# Square-root dose profile for a uniform surface field

In the vertical GaN diode modelled here, the reverse voltage also drops sideways, along the surface from the anode edge to the outer rim. Within the column model below, a net acceptor dose falling as a square root makes this lateral surface field constant:

$$\sigma(x)=\sigma_0\sqrt{1-\frac{x}{L}},\qquad \sigma_0=\sqrt{\frac{2\varepsilon N_D V}{q}},\qquad L=\frac{V}{E_s}.$$

Three columns and two gaps give the dose at the midpoint; differentiating the column law gives the whole profile.

## Conventions and premises

- $x$ runs outward from the anode edge at $x=0$ to the rim at $x=L$. Depth $y$ runs downward from the acceptor sheet.
- $\sigma$ is the net number of ionised acceptors per area, and $q>0$ is the elementary charge.
- $u(x)$ is the potential of the neutral drift layer minus that of the surface. $V=u(0)$ is the total drop, built-in potential included, and $u(L)=0$.
- $E_s$ is the magnitude of the lateral surface field. The field itself points towards the anode, since $E_x=du/dx<0$.
- The drift layer has uniform, fully ionised donor density $N_D$ and stays neutral below the depletion edge (non-punch-through).
- The acceptor layer is thin and fully depleted. The upper GaN surface carries no net charge, and the normal displacement above it is zero.
- Each column obeys the one-dimensional Poisson equation in $y$.

## One column

Charge balance between the acceptor sheet and the depleted donors fixes the depletion depth, $W=\sigma/N_D$. The vertical field has magnitude $qN_D(W-y)/\varepsilon$, so

$$u=\int_0^W\frac{qN_D(W-y)}{\varepsilon}\,dy=\frac{qN_DW^2}{2\varepsilon}=\frac{q\sigma^2}{2\varepsilon N_D}.$$

The voltage goes as the square of the dose. A linear voltage therefore needs a square-root dose.

## Three columns, two gaps

Place columns at $x=0,\ L/2,\ L$. The end conditions $u_0=V$ and $u_2=0$ give $\sigma_0=\sqrt{2\varepsilon N_DV/q}$ and $\sigma_2=0$. One unknown remains, the middle dose $\sigma_1$, with

$$u_1=V\left(\frac{\sigma_1}{\sigma_0}\right)^2.$$

The mean lateral field magnitudes in the two gaps are

$$F_1=\frac{V-u_1}{L/2},\qquad F_2=\frac{u_1}{L/2}.$$

Setting $F_1=F_2$ gives $u_1=V/2$, hence

$$\sigma_1=\frac{\sigma_0}{\sqrt2},\qquad F_1=F_2=\frac{V}{L}=E_s.$$

This is the square-root profile evaluated at $x=L/2$. It is also the best choice of middle dose: $F_1+F_2=\frac{V}{L/2}$ is fixed, so the larger of the two fields is at least $V/L$, with equality when they are equal.

## Numbers

Take a diode at 300 K with $V=$ 1200 V and a target surface field of 20 V/µm. The $c$ axis is vertical, and the static dielectric constant along it is 10.4 (compiled value, Ioffe Institute). The remaining parameters are assumed:

- donor density $N_D=$ 10¹⁶ cm⁻³;
- drift-layer thickness 15 µm;
- p-GaN layer of thickness 200 nm with net acceptor density $N_A=$ 10¹⁸ cm⁻³.

Nitrogen compensation is modelled as making the upper part of the p-GaN layer free of net charge. The uncompensated thickness left below it is $t=\sigma/N_A$.

| $x$ (µm) | $\sigma/\sigma_0$ | $\sigma$ (cm⁻²) | $u$ (V) | $t$ (nm) | compensated depth (nm) |
|---|---|---|---|---|---|
| 0 | 1 | 1.17 × 10¹³ | 1200 | 117 | 82.6 |
| 30 | $1/\sqrt2$ | 8.30 × 10¹² | 600 | 83.0 | 117 |
| 60 | 0 | 0 | 0 | 0 | 200 |

At the anode edge the depletion depth is 11.7 µm, less than the drift-layer thickness, as non-punch-through requires. The vertical field just below the sheet is there $q\sigma_0/\varepsilon=$ 204 V/µm. Lengthening the termination lowers $E_s$ but leaves this vertical field unchanged, because $L$ does not enter it.

## What a wrong middle dose does

Let the middle dose be $(1+\delta)\sigma_0/\sqrt2$, with $0\le(1+\delta)^2\le2$. Then

$$\frac{F_1}{E_s}=2-(1+\delta)^2,\qquad \frac{F_2}{E_s}=(1+\delta)^2.$$

For $\delta=$ 0.1 the outer gap carries 1.21 $E_s$ and the inner gap 0.790 $E_s$. Too much dose moves the field outward, and too little moves it inward. A linear taper has $\sigma_1=\sigma_0/2$, which gives $F_1=\tfrac32E_s$ and $F_2=\tfrac12E_s$.

The mean lateral fields in the two gaps, in units of $E_s$, are plotted against the relative error $\delta$ of the middle dose, with the end doses held at $\sigma_0$ and 0. The curves cross at $\delta=0$, where both fields equal $E_s$; on either side the larger of the two exceeds $E_s$. The vertical line marks the linear taper, at $\delta=$ −0.293.

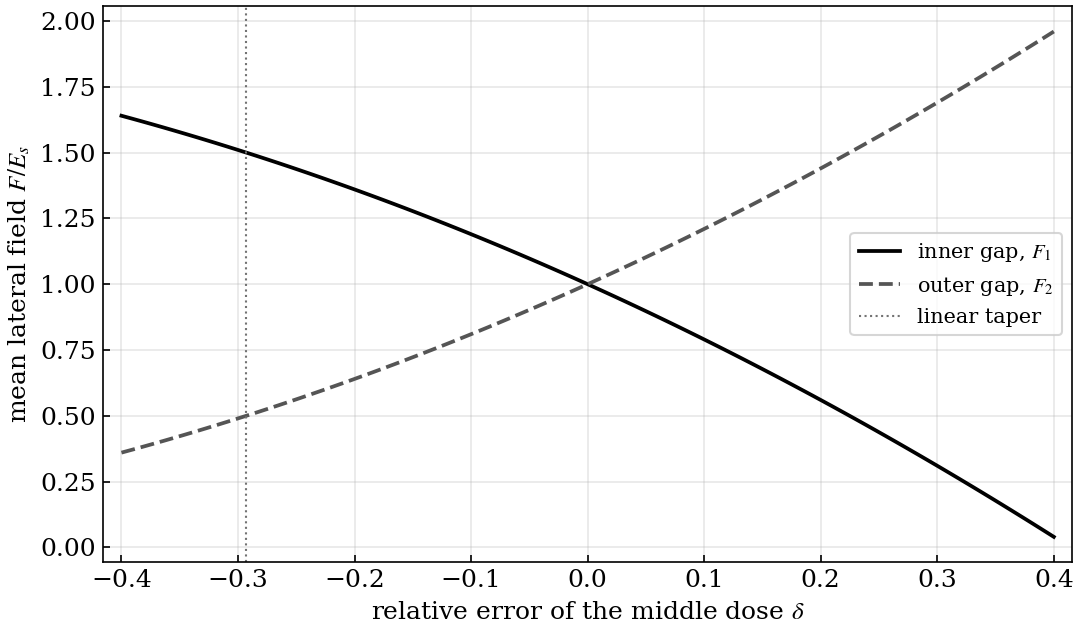

## Comparison with the general statement

**More columns.** With $n$ equal gaps, equal voltage steps require $u_j=V(1-j/n)$, so

$$\sigma_j=\sigma_0\sqrt{1-\frac{j}{n}},\qquad j=0,\dots,n.$$

For every $n$ these doses lie exactly on the continuous profile at $x_j=jL/n$. The two-gap model is the case $n=2$.

**Continuous dose.** Differentiating the column law gives

$$\left|\frac{du}{dx}\right|=\frac{q}{2\varepsilon N_D}\left|\frac{d(\sigma^2)}{dx}\right|.$$

For a dose that falls outward, the field is constant if and only if $\sigma^2$ is linear in $x$. The end conditions then give the profile at the top of the page.

**Between the columns.** The few-column model fixes mean fields across gaps; the general statement fixes the field at every point. The difference matters when dose values are joined by straight lines. In the last of $n$ gaps such a line is $\sigma=\sqrt n\,\sigma_0(1-x/L)$, so

$$u=nV\left(1-\frac{x}{L}\right)^2,\qquad \left|\frac{du}{dx}\right|=2nE_s\left(1-\frac{x}{L}\right).$$

At the start of that gap, $x=L(1-1/n)$, the local field is twice $E_s$ for every $n$, although the mean over the gap is $E_s$. Adding more straight pieces of equal width does not remove this peak. The dose has to follow the square root inside the last gap too.

## Checking the two premises on geometry

**Thin layer.** Let the uncompensated p-GaN have finite thickness $t=\sigma/N_A$. Its own voltage drop is $qN_At^2/(2\varepsilon)$, and the charge-free part above it adds none. The total becomes

$$u=\frac{q\sigma^2}{2\varepsilon}\left(\frac1{N_D}+\frac1{N_A}\right).$$

The square-root shape survives, and $\sigma_0$ is multiplied by $(1+N_D/N_A)^{-1/2}=$ 0.9950 for the assumed densities. The table uses the thin-layer value.

**Independent columns.** The column solution is $w(x,y)=qN_D(W-y)^2/(2\varepsilon)$, where $w$ is the potential of the neutral drift layer minus the local potential. With $W=W_0\sqrt{1-x/L}$, its lateral curvature is

$$\frac{\partial^2w}{\partial x^2}=\frac{qN_D}{\varepsilon}\,\frac{y}{W}\,\frac{W_0^2}{4L(L-x)}.$$

The one-dimensional equation omits this term. Since $y\le W$, its ratio to the donor term $qN_D/\varepsilon$ is at most

$$r(x)=\frac{W_0^2}{4L(L-x)}.$$

This bound is 0.0096 at the anode edge and 0.019 at the middle column. It stays below 0.1 as long as $L-x$ exceeds 5.7 µm. It diverges at the rim, so there the column law remains a premise of the model and is not supported by this check.